## Appendix A. Response of the g factor of $^{16}$O$^{7+}$ to state, nucleus and field

The ion $^{16}$O$^{7+}$ is in its 1s state, at rest in a uniform magnetic field. One condition is changed at a time:

1. the electron is in 2s instead of 1s;
2. the nucleus is $^{18}$O instead of $^{16}$O;
3. the ion is $^{28}$Si$^{13+}$ instead of $^{16}$O$^{7+}$;
4. the field is doubled from 2 T to 4 T.

Does $g$ rise or fall, and by how much?

### A.1 Conventions and spin Hamiltonian

The electron has charge $-e$ and mass $m$; the nucleus is a spinless point of charge $Ze$ and mass $M$. The g factor is defined by the spin energy $E=\tfrac12 g\mu_B\langle\boldsymbol\sigma\cdot\mathbf B\rangle$, with $\mu_B=e\hbar/2m>0$. Terms linear in $\mathbf B$ are kept, with $\mathbf A(\mathbf r)=\tfrac12\mathbf B\times\mathbf r$ and $V=-Z\alpha\hbar c/r$. Radiative corrections enter through Schwinger's anomalous moment $a=\alpha/2\pi$.

For a fixed nucleus, the Foldy–Wouthuysen Hamiltonian with a Pauli moment has the spin part

$$
\begin{aligned}
H_s={}&\mu_B\,\boldsymbol\sigma\cdot\mathbf B\left(1+a-\frac{p^2}{2m^2c^2}\right)-a\mu_B\frac{(\boldsymbol\sigma\cdot\mathbf p)(\mathbf B\cdot\mathbf p)}{2m^2c^2}\\
&+(1+2a)\frac{\hbar}{4m^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\boldsymbol\pi),\qquad \boldsymbol\pi=\mathbf p+e\mathbf A. 
\end{aligned}\tag{A1}
$$

The $p^2$ term is the cross term of $-(\boldsymbol\sigma\cdot\boldsymbol\pi)^4/8m^3c^2$, since $(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\pi^2+e\hbar\,\boldsymbol\sigma\cdot\mathbf B$. The second term comes from the Pauli operator $a\mu_B\beta\,\boldsymbol\Sigma\cdot\mathbf B$. Its lower-component part follows from

$$(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\mathbf B)(\boldsymbol\sigma\cdot\mathbf p)=2(\boldsymbol\sigma\cdot\mathbf p)(\mathbf B\cdot\mathbf p)-p^2\,\boldsymbol\sigma\cdot\mathbf B,$$

and the normalisation correction of the upper component cancels the $p^2\,\boldsymbol\sigma\cdot\mathbf B$ part.

### A.2 Average over an ns state

Spherical symmetry gives $\langle p_ip_j\rangle=\tfrac13\delta_{ij}\langle p^2\rangle$ and

$$\langle\nabla V\times\mathbf A\rangle=\tfrac12\cdot\tfrac23\langle rV'\rangle\mathbf B=\tfrac13\langle rV'\rangle\mathbf B.$$

The virial theorem gives $\langle rV'\rangle=\langle p^2\rangle/m$, and the Coulomb state has $\langle p^2\rangle=(Z\alpha)^2m^2c^2/n^2$. With $w=(Z\alpha)^2/n^2$,

$$g=2\left[1+a-\frac w2+(1+2a)\frac w6-a\frac w6\right]=2-\frac23w+\frac{\alpha}{\pi}\left(1+\frac w6\right). \tag{A2}$$

The orbital Zeeman operator gives zero on an s state, so its cross term with the spin–orbit coupling vanishes.

### A.3 Nuclear recoil

Let $\mathbf R,\mathbf P$ describe the centre of mass and $\mathbf r,\mathbf p$ the relative motion. The unitary operator

$$U=\exp[-i\kappa\,\mathbf A(\mathbf R)\cdot\mathbf r/\hbar],\qquad \kappa=e\,\frac{M+Zm}{M+m},$$

shifts $\mathbf p\to\mathbf p-\kappa\mathbf A(\mathbf R)$ and $\mathbf P\to\mathbf P+\kappa\mathbf A(\mathbf r)$. The first shift removes $\mathbf A(\mathbf R)$ from the relative kinetic momentum. The sum of the two particles' kinetic momenta becomes

$$\boldsymbol\pi_e+\boldsymbol\pi_N=\boldsymbol\Pi+2\kappa\mathbf A(\mathbf r),\qquad \boldsymbol\Pi=\mathbf P-(Z-1)e\mathbf A(\mathbf R).$$

For the ion at rest, terms containing $\boldsymbol\Pi$ are dropped. To the order in $m/M$ needed below, $\boldsymbol\pi_e=\mathbf p+e\mathbf A(\mathbf r)$ and $\boldsymbol\pi_N=-\mathbf p+e\mathbf A(\mathbf r)$.

The moving nucleus produces the field $\boldsymbol\pi_N\times\nabla V/(eMc^2)$ at the electron. Its coupling to the spin is

$$-\frac{\hbar}{2mMc^2}\,\boldsymbol\sigma\cdot(\nabla V\times\boldsymbol\pi_N),$$

which multiplies the field-dependent spin–orbit term by $1-2m/M$. The reduced mass multiplies $\langle p^2\rangle$ by $1-2m/M$ and $\langle rV'\rangle$ by $1-m/M$. To first order in $m/M$, with $a$ omitted from the recoil part,

$$\Delta g_{\rm rec}=2w\left[-\frac12\left(-\frac{2m}{M}\right)+\frac16\left(-\frac{3m}{M}\right)\right]=\frac mM\,w. \tag{A3}$$

Adding (A2) and (A3) gives

$$g=2-\frac23\frac{(Z\alpha)^2}{n^2}+\frac{\alpha}{\pi}\left[1+\frac{(Z\alpha)^2}{6n^2}\right]+\frac mM\frac{(Z\alpha)^2}{n^2}. \tag{A4}$$

Omitted are terms of order $(Z\alpha)^4$, $\alpha^2$, $\alpha(Z\alpha)^4$, $(m/M)(Z\alpha)^4$, $(m/M)^2(Z\alpha)^2$ and $\alpha(m/M)(Z\alpha)^2$. The values below are those of (A4).

### A.4 Prediction by reasoning

**1s to 2s.** Each binding term carries $1/n^2$ and loses three quarters of its size. The negative relativistic term outweighs the two positive binding terms, so $g$ rises towards the free-electron value $2+\alpha/\pi$.

**$^{16}$O to $^{18}$O.** $Z$ and $n$ stay fixed, so the recoil term alone responds. It is positive and proportional to $1/M$; a heavier nucleus therefore lowers $g$. The size of the change is the recoil term times the fractional decrease of $1/M$.

**$^{16}$O$^{7+}$ to $^{28}$Si$^{13+}$.** The charge number rises from 8 to 14, and the relativistic term grows by the factor 3.06. The free part $\alpha/\pi$ stays fixed, so $g$ falls. The recoil term scales as $Z^2/M$ and grows, although the nucleus is heavier.

**Field doubled.** Equation (A4) does not contain $B$. The g factor stays the same at this order, while the spin-flip frequency $\nu=g\mu_BB/h$ doubles.

### A.5 Prediction by calculation

The atomic masses are 15.994915 amu for $^{16}$O, 17.999160 amu for $^{18}$O and 27.976927 amu for $^{28}$Si. The nuclear mass is taken as the atomic mass less $Zm$, with the mass equivalent of the electronic binding energy left out.

For the first two changes, (A4) gives

$$\Delta g_{1s\to2s}=\frac34(Z\alpha)^2\left[\frac23-\frac{\alpha}{6\pi}-\frac mM\right],$$

$$\Delta g_{M\to M'}=(Z\alpha)^2\,m\left(\frac1{M'}-\frac1M\right).$$

For the third, the two values of (A4) are subtracted. In the table, $\Delta g$ is measured from $^{16}$O$^{7+}$ in 1s.

| Ion and state | Relativistic term | Radiative term | Recoil term | $\Delta g$ |
|---|---|---|---|---|
| $^{16}$O$^{7+}$, 1s | −0.0022721 | 0.0023241 | 1.17 × 10⁻⁷ | 0 |
| $^{16}$O$^{7+}$, 2s | −5.6801 × 10⁻⁴ | 0.0023231 | 2.92 × 10⁻⁸ | 0.00170 |
| $^{18}$O$^{7+}$, 1s | −0.0022721 | 0.0023241 | 1.04 × 10⁻⁷ | −1.30 × 10⁻⁸ |
| $^{28}$Si$^{13+}$, 1s | −0.0069582 | 0.0023269 | 2.05 × 10⁻⁷ | −0.00468 |

The signs agree with the reasoning. In $^{16}$O$^{7+}$ the radiative term exceeds the magnitude of the relativistic one, and (A4) gives $g-2=$ 5.22 × 10⁻⁵. In $^{28}$Si$^{13+}$ the order is reversed, and $g-2=$ −0.00463. The third change therefore carries $g$ from above 2 to below 2.

The charge number $Z$ is varied in the plot of $g-2$ for the 1s and 2s states, with the nucleus held fixed so that the recoil term is absent. The 1s curve crosses $g=2$ just above the charge number of oxygen and lies well below it at silicon. The 2s curve lies above the 1s curve throughout and is still above $g=2$ at silicon.

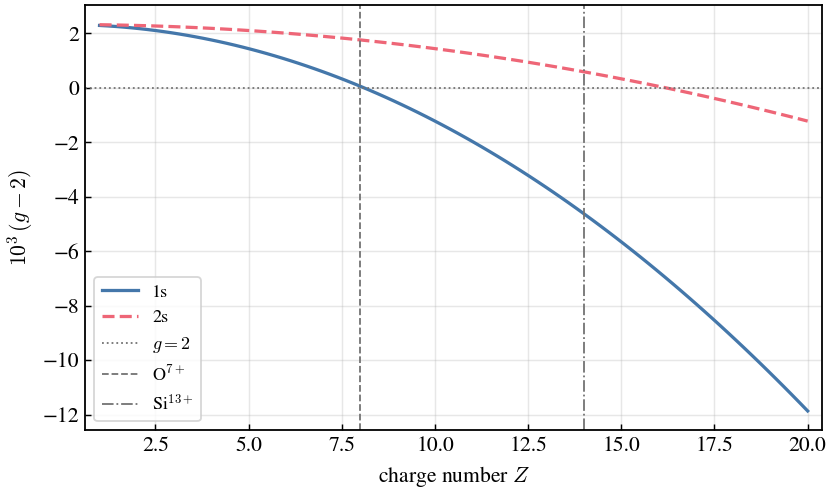

For the fourth change $\Delta g=0$, and the frequency goes from 56.0 GHz to 112 GHz.

The four responses separate the parts of (A4): the change of $n$ acts on all binding terms, the isotope change isolates recoil, the change of ion sets the growing relativistic term against the fixed $\alpha/\pi$, and the field changes the frequency without changing $g$.